\section*{Midband dissipation loss of a band-pass filter with finite resonator $Q$}

The midband loss of a matched all-pole band-pass filter follows from three quantities: the sum of its prototype element values, its fractional bandwidth and the unloaded $Q$ of its resonators. The same loss can be written in terms of the group delay of the lossless filter. Both forms are derived here to first order in the dissipation, followed by the second-order term.

\subsection*{Premises and conventions}

\begin{itemize}
\item The time dependence is $e^{j\omega t}$. Impedances are divided by the reference resistance $R_0$ and admittances are multiplied by it, so source and load both have unit resistance.
\item The low-pass prototype is a ladder of $n$ alternating shunt capacitors and series inductors with values $g_1,\dots,g_n$ and unit terminations. Its frequency variable is $\Omega$, with band edge $\Omega=1$.
\item The band-pass filter has centre angular frequency $\omega_0$ and fractional bandwidth $F$. It follows from the prototype by
\begin{equation}
\Omega=\frac1F\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right).
\label{eq:map}
\end{equation}
\item Every resonator has the same unloaded quality factor $Q_u$. Its loss is a constant series resistance in a series resonator, or a constant shunt conductance in a parallel resonator.
\item The midband loss is $L_0=-20\log_{10}|S_{21}(\omega_0)|$ in dB.
\end{itemize}

The meaning of $F$ follows from (\ref{eq:map}). Setting $\Omega=1$ gives $\omega^2-F\omega_0\omega-\omega_0^2=0$. Its roots are the upper band edge $\omega_2$ and the negative of the lower band edge, $-\omega_1$. The sum and product of the roots give $\omega_2-\omega_1=F\omega_0$ and $\omega_1\omega_2=\omega_0^2$.

\subsection*{Step 1: Loss shifts the frequency variable}

Under (\ref{eq:map}) a prototype inductor $g_k$ becomes a series resonator with normalised inductance $L_k=g_k/(F\omega_0)$ and capacitance $C_k=1/(\omega_0^2L_k)$. The definition $Q_u=\omega_0L_k/r_k$ fixes its resistance as $r_k=g_k/(FQ_u)$. The total impedance is therefore
\begin{equation}
z_k=j\omega L_k+\frac{1}{j\omega C_k}+r_k
=g_k\,(j\Omega+d),\qquad d=\frac{1}{FQ_u}.
\label{eq:shift}
\end{equation}
A prototype capacitor becomes a parallel resonator. Exchanging impedance with admittance and inductance with capacitance in the same calculation gives $y_k=g_k(j\Omega+d)$.

All branches thus depend on the single variable $p=j\Omega+d$. The lossless filter has $p=j\Omega$. At midband $\Omega=0$, so the lossy filter has the real value $p=d$.

\subsection*{Step 2: Coupled parallel resonators give the same ladder}

A microstrip filter can be modelled by parallel resonators joined by impedance inverters. Take inverters that are lossless, independent of frequency and of unit normalised impedance. An inverter on each side of a shunt admittance $y$ gives the chain matrix
\begin{equation}
\begin{pmatrix}0&j\\ j&0\end{pmatrix}
\begin{pmatrix}1&0\\ y&1\end{pmatrix}
\begin{pmatrix}0&j\\ j&0\end{pmatrix}
=-\begin{pmatrix}1&y\\ 0&1\end{pmatrix}.
\label{eq:inv}
\end{equation}
Apart from the sign, this is a series branch whose impedance equals $y$. Each series resonator of the ladder can therefore be replaced by a parallel resonator between two inverters. The sign changes neither $|S_{21}|$ nor the group delay, so the ladder result also holds for this coupled-resonator model.

\subsection*{Step 3: Transmission of the ladder}

Let the chain matrix of the ladder have entries $A,B,C,D$, with $V_1=AV_2+BI_2$ and $I_1=CV_2+DI_2$, where $I_2$ flows into the load. The unit load gives $I_2=V_2$. A source voltage $V_s$ behind unit resistance gives $V_s=V_1+I_1$. Hence
\begin{equation}
S_{21}=\frac{2V_2}{V_s}=\frac{2}{P},\qquad P=A+B+C+D,
\label{eq:s21}
\end{equation}
\begin{equation}
S_{11}=\frac{V_1-I_1}{V_1+I_1}=\frac{A+B-C-D}{P}.
\label{eq:s11}
\end{equation}

Each branch contributes the unit matrix plus one off-diagonal entry $g_kp$. This entry stands at the upper right for a series branch and at the lower left for a shunt branch. Multiplying the $n$ matrices and collecting terms up to first order in $p$ gives
\begin{equation}
\begin{pmatrix}A&B\\ C&D\end{pmatrix}
=\begin{pmatrix}1&p\,\Sigma_{\rm se}\\ p\,\Sigma_{\rm sh}&1\end{pmatrix}+O(p^2),
\label{eq:chain}
\end{equation}
where $\Sigma_{\rm se}$ and $\Sigma_{\rm sh}$ are the sums of $g_k$ over the series and shunt branches. With $\Sigma=\Sigma_{\rm se}+\Sigma_{\rm sh}=\sum_{k=1}^n g_k$, the denominator becomes
\begin{equation}
P(p)=2+\Sigma\,p+O(p^2).
\label{eq:P}
\end{equation}
At $p=0$ the chain matrix is the unit matrix, so $S_{11}=0$ and $S_{21}=1$. The lossless filter is matched at midband.

\subsection*{Step 4: First-order midband loss}

Equation (\ref{eq:s21}) turns the definition of the loss into $L_0=(20/\ln10)\,\ln[P(d)/2]$. From (\ref{eq:P}), $\ln[P(d)/2]=\Sigma d/2+O(d^2)$. Inserting $d=1/(FQ_u)$ gives
\begin{equation}
L_0=\frac{10}{\ln 10}\,\frac{\sum_{k=1}^{n}g_k}{F\,Q_u}+O(d^2)\quad\text{dB},
\qquad \frac{10}{\ln10}=4.343.
\label{eq:loss}
\end{equation}

This first-order loss is absorbed power. Equations (\ref{eq:s11}) and (\ref{eq:chain}) give $S_{11}=(\Sigma_{\rm se}-\Sigma_{\rm sh})d/2+O(d^2)$ at midband. The reflected power fraction $|S_{11}|^2$ is thus of second order in $d$, whereas the reduction of $|S_{21}|^2$ starts at first order.

\subsection*{Step 5: The group-delay form}

For the lossless filter $p=j\Omega$. Its transmission phase near midband follows from (\ref{eq:P}):
\begin{equation}
\varphi=-\operatorname{Im}\ln\frac{P(j\Omega)}{2}
=-\frac{\Sigma}{2}\,\Omega+O(\Omega^3).
\end{equation}
The quadratic term is absent because $P$ has real coefficients, which makes the phase an odd function of $\Omega$. Differentiating (\ref{eq:map}) gives
\begin{equation}
\left.\frac{d\Omega}{d\omega}\right|_{\omega_0}
=\frac1F\left(\frac1{\omega_0}+\frac{\omega_0}{\omega_0^2}\right)
=\frac{2}{F\omega_0}.
\end{equation}
The group delay $\tau=-d\varphi/d\omega$ at midband is therefore
\begin{equation}
\tau(\omega_0)=\frac{\Sigma}{2}\,\frac{2}{F\omega_0}
=\frac{\sum_k g_k}{F\,\omega_0}.
\label{eq:tau}
\end{equation}
Replacing $\sum_k g_k/F$ in (\ref{eq:loss}) by $\omega_0\tau(\omega_0)$ yields
\begin{equation}
L_0=\frac{10}{\ln10}\,\frac{\omega_0\,\tau(\omega_0)}{Q_u}+O(d^2)\quad\text{dB}.
\label{eq:delayloss}
\end{equation}
Loss and delay are linked because one coefficient, $\Sigma/2$, governs both. A real shift of $p$ turns it into attenuation, and an imaginary shift turns it into phase.

\subsection*{Step 6: The second-order term}

Write $\ln[P(p)/2]=\Sigma p/2+a_2p^2+O(p^3)$. The coefficient $a_2$ can be found from the lossless filter. In each branch matrix the diagonal entries are even in $p$ and the off-diagonal entries are odd. Matrix multiplication preserves this property. At $p=j\Omega$, $A$ and $D$ are therefore real, while $B$ and $C$ are imaginary. Every branch matrix has determinant one, so $AD-BC=1$. Expanding the squares then gives
\begin{equation}
\left|\frac{P}{2}\right|^2
=1+\left|\frac{A-D+B-C}{2}\right|^2
=1+\frac{X^2\Omega^2}{4}+O(\Omega^4),
\label{eq:flat}
\end{equation}
with $X=\Sigma_{\rm se}-\Sigma_{\rm sh}$. Half the logarithm of (\ref{eq:flat}) is $\ln|P/2|=X^2\Omega^2/8+O(\Omega^4)$. The series for $\ln(P/2)$ gives $-a_2\Omega^2$ for the same quantity, so $a_2=-X^2/8$. Setting $p=d$ gives
\begin{equation}
L_0=\frac{10}{\ln10}\left(\Sigma\,d-\frac{X^2d^2}{4}\right)+O(d^3)\quad\text{dB}.
\label{eq:second}
\end{equation}
The second-order term lowers the loss when $X\ne0$ and vanishes when the series and shunt sums are equal. By (\ref{eq:flat}), equal sums also mean that the lossless response has no quadratic curvature at midband.

\subsection*{Numerical illustration: a microstrip filter on alumina}

Consider a filter centred at 10 GHz with a bandwidth of 5 percent and $Q_u=200$. The model has three parallel resonators coupled by the inverters of Step 2. Its prototype values are assumed to be $g_1=1$, $g_2=2$ and $g_3=1$. Multiplying the three branch matrices gives
\begin{equation}
\frac{P(p)}{2}=1+2p+2p^2+p^3,
\qquad
|S_{21}(j\Omega)|^2=\frac{1}{1+\Omega^6}
\end{equation}
for the lossless case. This is a third-order Butterworth response, and the stated bandwidth lies between its half-power frequencies.

The element sum is $\Sigma=4$, and the dissipation parameter is $d=1/(FQ_u)=0.100$. Equation (\ref{eq:loss}) gives
\begin{equation}
L_0\approx\frac{10}{\ln10}\,\Sigma\,d=1.737\ \text{dB}.
\end{equation}
The lossless group delay from (\ref{eq:tau}) is $\tau(\omega_0)=1.27$ ns. Hence $\omega_0\tau(\omega_0)=80$, and (\ref{eq:delayloss}) returns the same loss, 1.737 dB.

The full polynomial provides a check without truncation:
\begin{equation}
L_0=20\log_{10}\left(1+2d+2d^2+d^3\right)=1.734\ \text{dB}.
\end{equation}
The first-order value exceeds this result by 0.17 percent. Here $\Sigma_{\rm se}=\Sigma_{\rm sh}=2$, so $X=0$ and the second-order term in (\ref{eq:second}) vanishes.

The first-order loss is nearly indistinguishable from the full result at high $Q_u$ and rises visibly above it as $Q_u$ falls towards the left edge of the plot. Both are drawn against $Q_u$ for the same prototype values and a fixed bandwidth of 5 percent, with the vertical line at the example's $Q_u=200$.

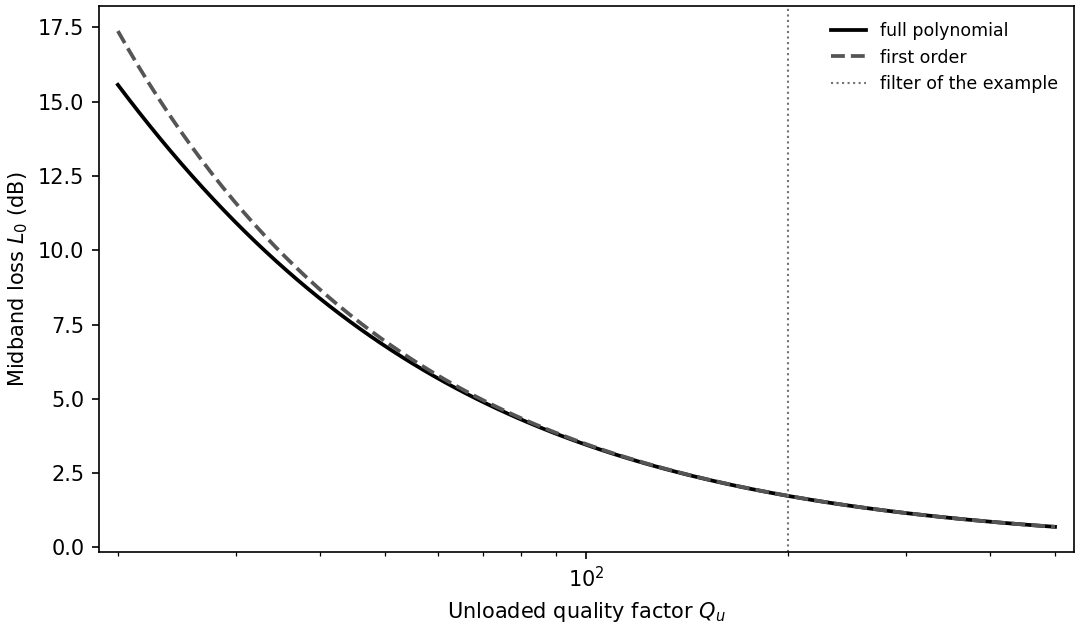

The same matrix product gives $S_{11}=-d^3/(1+2d+2d^2+d^3)$ at midband. The absorbed fraction of the available power, $1-|S_{21}|^2-|S_{11}|^2$, is 32.9 percent in this model.